# Intrinsic edge roughness of a random cluster film

A metal-oxide resist film is modelled as a stack of clusters, each of which either stays on the wafer or dissolves during development. Even if the exposure image is perfectly straight, independent retention events displace the printed edge at random. Let $a$ be the cluster size, $w$ the width parameter of the retention profile, $h$ the film height and $L$ the length of edge over which the position is averaged. For $w\gg a$ the variance of the averaged edge position is

$$
\sigma_{\bar X}^2=\frac{a^3w}{hL}. \tag{1}
$$

Two derivations follow. The first adds the variances of single clusters. The second finds the probability distribution of the retained count by shifting whole configurations.

## Model and conventions

The $x$ axis lies in the film plane, normal to the nominal edge at $x=0$. The retained side is $x<0$. Clusters fill cubic cells of side $a$, and $h$ and $L$ are whole multiples of $a$. A *row* is a line of cells along $x$ at fixed height and fixed position along the edge. The film section therefore contains

$$
M=\frac{h}{a}\,\frac{L}{a}=\frac{hL}{a^2} \tag{2}
$$

rows. Within a row the cell centres are

$$
x_i=\left(i-\tfrac12\right)a,\qquad i=\dots,-1,0,1,2,\dots,
$$

so that $x=0$ is the boundary between cells $0$ and $1$. The variable $n_i$ equals 1 if cluster $i$ is retained and 0 if it is removed. All clusters are independent, with retention probability

$$
p_i=p(x_i),\qquad p(x)=\frac{1}{1+e^{x/w}}. \tag{3}
$$

The slope at the nominal edge is $p'(0)=-1/(4w)$, so a small $w$ means a steep profile.

A row that extends far into the retained side has an unbounded number of retained clusters. The count is therefore taken relative to the ideal row, in which every cell with $i\le0$ is full and every cell with $i\ge1$ is empty:

$$
Q=\sum_{i\ge1}n_i-\sum_{i\le0}(1-n_i). \tag{4}
$$

The first sum counts extra clusters beyond the nominal edge, and the second counts missing clusters behind it. Their expected values are finite, because $p(x)<e^{-x/w}$ for $x>0$ and $1-p(x)<e^{x/w}$ for $x<0$, and both bounds form geometric series. By the first Borel–Cantelli lemma, a row then has finitely many extra and missing clusters with probability one.

The row's edge position is defined by its count:

$$
X=aQ. \tag{5}
$$

This is where the edge would lie if the retained clusters of the row were packed without gaps towards the retained side. The profile obeys $p(-x)=1-p(x)$, and the cell centres are symmetric about zero. The two sums in (4) therefore have equal means, and $\langle X\rangle=0$.

The averaged edge position is

$$
\bar X=\frac1M\sum_{r=1}^{M}X_r. \tag{6}
$$

Its variance describes how $\bar X$ differs between statistically identical sections of edge, each of length $L$.

## First derivation: adding cluster variances

**One cluster.** Since $n_i^2=n_i$, the variance of $n_i$ is

$$
\langle n_i^2\rangle-\langle n_i\rangle^2=p_i(1-p_i).
$$

For the profile (3),

$$
p(1-p)=\frac{e^{x/w}}{(1+e^{x/w})^2}
=\frac{1}{4\cosh^2(x/2w)}\equiv f(x). \tag{7}
$$

Clusters deep in the retained region and far out in the cleared region have nearly certain fates, so $f$ tends to zero on both sides. Its maximum is $f(0)=1/4$.

**One row.** Replacing $n_i$ by $-(1-n_i)=n_i-1$ changes the mean and leaves the variance unchanged. The terms of (4) are independent and their variances have a finite sum, so

$$
\operatorname{Var}Q=\sum_{i=-\infty}^{\infty}f(x_i). \tag{8}
$$

**From sum to integral.** Take a cell with $i\ge1$, which covers $(i-1)a\le x\le ia$. Because $f$ decreases there, both $a f(x_i)$ and the integral of $f$ over the cell lie between $a f(ia)$ and $a f((i-1)a)$. They differ by at most

$$
a\left[f((i-1)a)-f(ia)\right].
$$

Summed over $i\ge1$, these bounds telescope to $a f(0)=a/4$. The cells with $i\le0$ give the same bound by symmetry. Hence

$$
\left|a\sum_i f(x_i)-\int_{-\infty}^{\infty}f(x)\,dx\right|\le\frac a2. \tag{9}
$$

The integral is elementary:

$$
\int_{-\infty}^{\infty}\frac{dx}{4\cosh^2(x/2w)}
=\frac w2\left[\tanh\frac{x}{2w}\right]_{-\infty}^{\infty}=w. \tag{10}
$$

With $\operatorname{Var}X=a^2\operatorname{Var}Q$, equations (8)–(10) give

$$
\left|\frac{\operatorname{Var}X}{aw}-1\right|\le\frac{a}{2w}. \tag{11}
$$

The right side vanishes as $a/w\to0$, so the row variance is $aw$ in this limit. It can be read as a product: about $w/a$ clusters' worth of uncertainty, each moving the edge by $a$.

**All rows.** The rows contain different clusters and are independent. From (6),

$$
\operatorname{Var}\bar X=\frac{1}{M^2}\,M\operatorname{Var}X
\longrightarrow\frac{aw}{M}=\frac{a^3w}{hL},
$$

which is (1).

## Second derivation: shifting configurations

This route obtains the distribution of $Q$ without calculating the variance of any single cluster.

**Weight of a configuration.** The odds of retaining cluster $i$ are

$$
\frac{p_i}{1-p_i}=e^{-x_i/w}. \tag{12}
$$

Compare a configuration $\{n_i\}$ that has finitely many extra and missing clusters with the ideal row. Each extra cluster contributes the factor $e^{-x_i/w}$, and each missing one the factor $e^{x_i/w}$. By independence,

$$
\frac{P(\{n_i\})}{P_{\rm ideal}}=e^{-E/w},\qquad
E=\sum_{i\ge1}x_in_i-\sum_{i\le0}x_i(1-n_i). \tag{13}
$$

The quantity $E$ is a length. The probability of the ideal row,

$$
P_{\rm ideal}=\prod_{i\ge1}\left(1+e^{-(i-1/2)a/w}\right)^{-2},
$$

is positive because the exponentials have a finite sum. The ratio in (13) is therefore well defined.

**Shift by one cell.** Move the whole pattern of full and empty cells one step towards positive $x$: $n_i'=n_{i-1}$. The new count is

$$
Q'=\sum_{j\ge0}n_j-\sum_{j\le-1}(1-n_j)
=Q+n_0+(1-n_0)=Q+1. \tag{14}
$$

For the new value of $E$, use $x_{j+1}=x_j+a$:

$$
\begin{aligned}
E'&=\sum_{j\ge0}(x_j+a)n_j-\sum_{j\le-1}(x_j+a)(1-n_j)\\
&=E+x_0n_0+x_0(1-n_0)+aQ'\\
&=E-\frac a2+a(Q+1)
=E+a\left(Q+\tfrac12\right).
\end{aligned} \tag{15}
$$

The change depends on the configuration through $Q$ alone. The shift is also reversible, so it pairs each configuration of count $m$ with one configuration of count $m+1$. Summing the weights over all such pairs gives

$$
P(Q=m+1)=e^{-(m+1/2)a/w}\,P(Q=m). \tag{16}
$$

**Distribution of the count.** Since $(m+1)^2-m^2=2(m+\tfrac12)$, the solution of (16) for all integers $m$ is

$$
P(Q=m)=\frac{e^{-\varepsilon m^2/2}}{\displaystyle\sum_{l=-\infty}^{\infty}e^{-\varepsilon l^2/2}},
\qquad \varepsilon=\frac aw. \tag{17}
$$

The count follows a Gaussian function sampled at the integers, for every positive value of $a/w$.

**Generating function.** Let $G(t)=\langle e^{tQ}\rangle$ with $t$ real. Poisson's summation formula, applied to the Gaussian sum in the numerator, gives

$$
\sum_{m=-\infty}^{\infty}e^{tm-\varepsilon m^2/2}
=\sqrt{\frac{2\pi}{\varepsilon}}\,e^{t^2/2\varepsilon}
\left[1+2\sum_{k\ge1}e^{-2\pi^2k^2/\varepsilon}
\cos\frac{2\pi kt}{\varepsilon}\right]. \tag{18}
$$

The denominator of (17) is the same expression at $t=0$. Hence

$$
\ln G(t)=\frac{t^2}{2\varepsilon}
+\ln\frac{1+2\sum_{k\ge1}e^{-2\pi^2k^2/\varepsilon}\cos(2\pi kt/\varepsilon)}
{1+2\sum_{k\ge1}e^{-2\pi^2k^2/\varepsilon}}. \tag{19}
$$

The second derivative of $\ln G$ at $t=0$ is the variance of $Q$:

$$
\operatorname{Var}Q=\frac wa(1-\eta),\qquad
\eta=\frac{8\pi^2w}{a}\,
\frac{\sum_{k\ge1}k^2e^{-2\pi^2k^2w/a}}
{1+2\sum_{k\ge1}e^{-2\pi^2k^2w/a}}. \tag{20}
$$

As $w/a\to\infty$, the exponentials drive $\eta$ to zero.

The scaled row variance $\operatorname{Var}X/(aw)=1-\eta$, which depends on $w/a$ alone, is plotted with its limit for $w\gg a$ and the lower bound from (11), set to zero where it would be negative. The full result drops towards zero for very steep profiles, but at $w/a=1/2$ it has already reached 0.998, while the bound is still zero. The bound approaches the limit much more slowly than the variance itself.

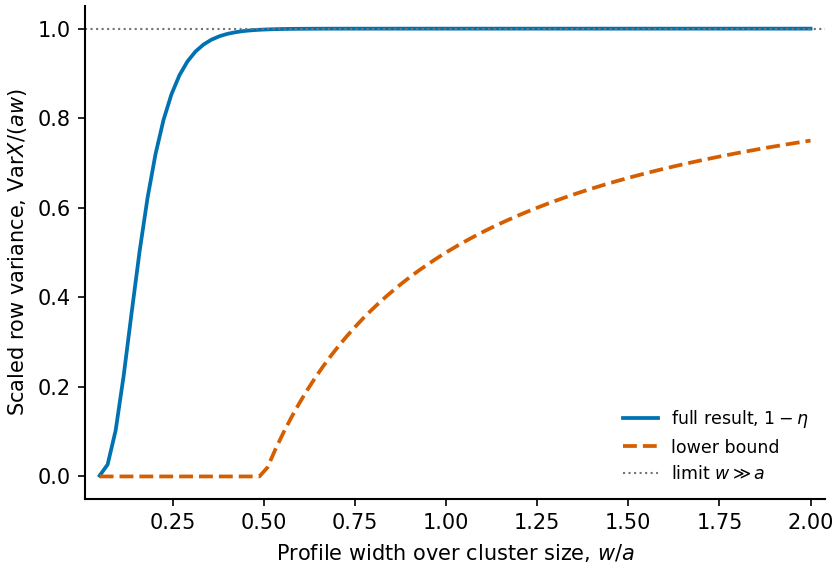

**Averaged edge.** The averaged position is $\bar X=(a/M)\sum_rQ_r$. For independent rows the generating functions multiply:

$$
\left\langle e^{s\bar X}\right\rangle=\left[G\!\left(\frac{as}{M}\right)\right]^M.
$$

Taking the logarithm and differentiating twice at $s=0$ gives

$$
\operatorname{Var}\bar X
=M\left(\frac aM\right)^2\operatorname{Var}Q
=\frac{a^3w}{hL}(1-\eta). \tag{21}
$$

For $w\gg a$ this becomes (1).

## What each route assumes

Both routes use cells of equal size, a nominal edge and a width $w$ that are the same in every row, and an edge position set by the count through (5). Both also let the row extend without limit on each side of the edge.

**The first route** needs less about the statistics. Variances add if the $n_i$ are pairwise uncorrelated, within a row and between rows, so mutual independence is sufficient but not required. The logistic form enters through the integral (10). Consider any other continuous decreasing profile with $p(-x)=1-p(x)$ and a finite integral

$$
J=\int_{-\infty}^{\infty}p(1-p)\,dx .
$$

The product $p(1-p)$ is again even, falls away from $x=0$ and has the maximum $1/4$. The cell comparison therefore still holds, and for $J\gg a$ the result is

$$
\operatorname{Var}\bar X\simeq\frac{a^3J}{hL}. \tag{22}
$$

An example is the error-function profile $p=\tfrac12\operatorname{erfc}(x/\sqrt2\,s)$, for which $J=s/\sqrt\pi$. Giving it the same slope at the edge as the logistic profile requires $s=4w/\sqrt{2\pi}$. Then $J=(2\sqrt2/\pi)w$, or 0.900 $w$. Equal edge slope thus does not imply equal variance: the tails of the profile contribute too.

**The second route** needs more. The product of probabilities in (13) requires mutual independence of the clusters in a row. The logistic profile makes the logarithm of the odds linear in $x$, and equal cell spacing makes each shift change it by the same amount. Together these properties yield (15). In return the route supplies the whole distribution (17) and the finite-size correction $\eta$, whereas the first route supplies the bound (11).

## A thin film at tight pitch

Consider a model metal-oxide film of height 10 nm, patterned by extreme-ultraviolet exposure into equal lines and spaces at a pitch of 28 nm. The cluster size is assumed to be 1 nm and the profile width 2 nm. The edge is averaged over a length of 40 nm. The numbers below belong to this model.

The section has 400 rows. Equation (1) gives:

| Quantity | Expression | Model value |
|---|---|---:|
| Standard deviation of one row | $\sqrt{aw}$ | 1.41 nm |
| Variance of averaged edge | $a^3w/(hL)$ | 0.00500 nm² |
| Standard deviation of averaged edge | $\sqrt{a^3w/(hL)}$ | 0.0707 nm |
| Three standard deviations | $3\sqrt{a^3w/(hL)}$ | 0.212 nm |

For these parameters the bound (11) permits a fractional deviation of 0.250 from the limiting variance. Equation (20) gives the deviation itself, $\eta=$ 1.13 × 10⁻¹⁵.

**Roughness within the section.** The variance (1) concerns the mean position of the section. The waviness about that mean is a different quantity. Average the $h/a$ rows at one position along the edge to obtain a local edge $Y_j$, with variance $a^2w/h$. There are $K=L/a$ independent local edges, and $\bar X$ is their mean. The expected mean-square deviation within the section is

$$
\left\langle\frac1K\sum_{j=1}^{K}(Y_j-\bar X)^2\right\rangle
=\langle Y_j^2\rangle-\langle\bar X^2\rangle
=\frac{a^2w}{h}\left(1-\frac aL\right). \tag{23}
$$

Its square root is 0.442 nm in the model. Lengthening the section reduces the variance of the mean and moves the waviness towards its limit $a^2w/h$.

**Effect of the neighbouring edge.** At finite pitch $P$, each edge owns the region from the centre of its line to the centre of its space. For equal lines and spaces this region is $|x|<b$ with $b=P/4$. Let the logistic profile hold within each region, let neighbouring regions be mirror images, and let $b$ be a whole multiple of $a$. The count then includes the cells inside the region, and the integral (10) is replaced by

$$
\int_{-b}^{b}\frac{dx}{4\cosh^2(x/2w)}=w\tanh\frac{b}{2w}. \tag{24}
$$

For $w\gg a$ the variance of one averaged edge becomes

$$
\sigma_b^2=\frac{a^3w}{hL}\tanh\frac{P}{8w}. \tag{25}
$$

The factor $\tanh(P/8w)$ is 0.941 for the model. It tends to 1 for $P\gg 8w$, which recovers the isolated edge.

The two edges of a line draw on different clusters, so their outward displacements are independent and the variance of the averaged line width is $2\sigma_b^2$. The corresponding standard deviation is 0.0970 nm.

**Scaling.** Within the limit $w\gg a$, equation (1) separates the available controls. Halving the cluster size at fixed $w$, $h$ and $L$ lowers the variance by a factor of 8. Halving the film height doubles it, because half as many rows contribute to the average. In terms of the edge slope,

$$
\sigma_{\bar X}^2=\frac{a^3}{4hL\,|p'(0)|}, \tag{26}
$$

so doubling the slope of the logistic retention profile halves the variance. A thinner film of the same clusters keeps its averaged edge variance if the slope rises in inverse proportion to the height.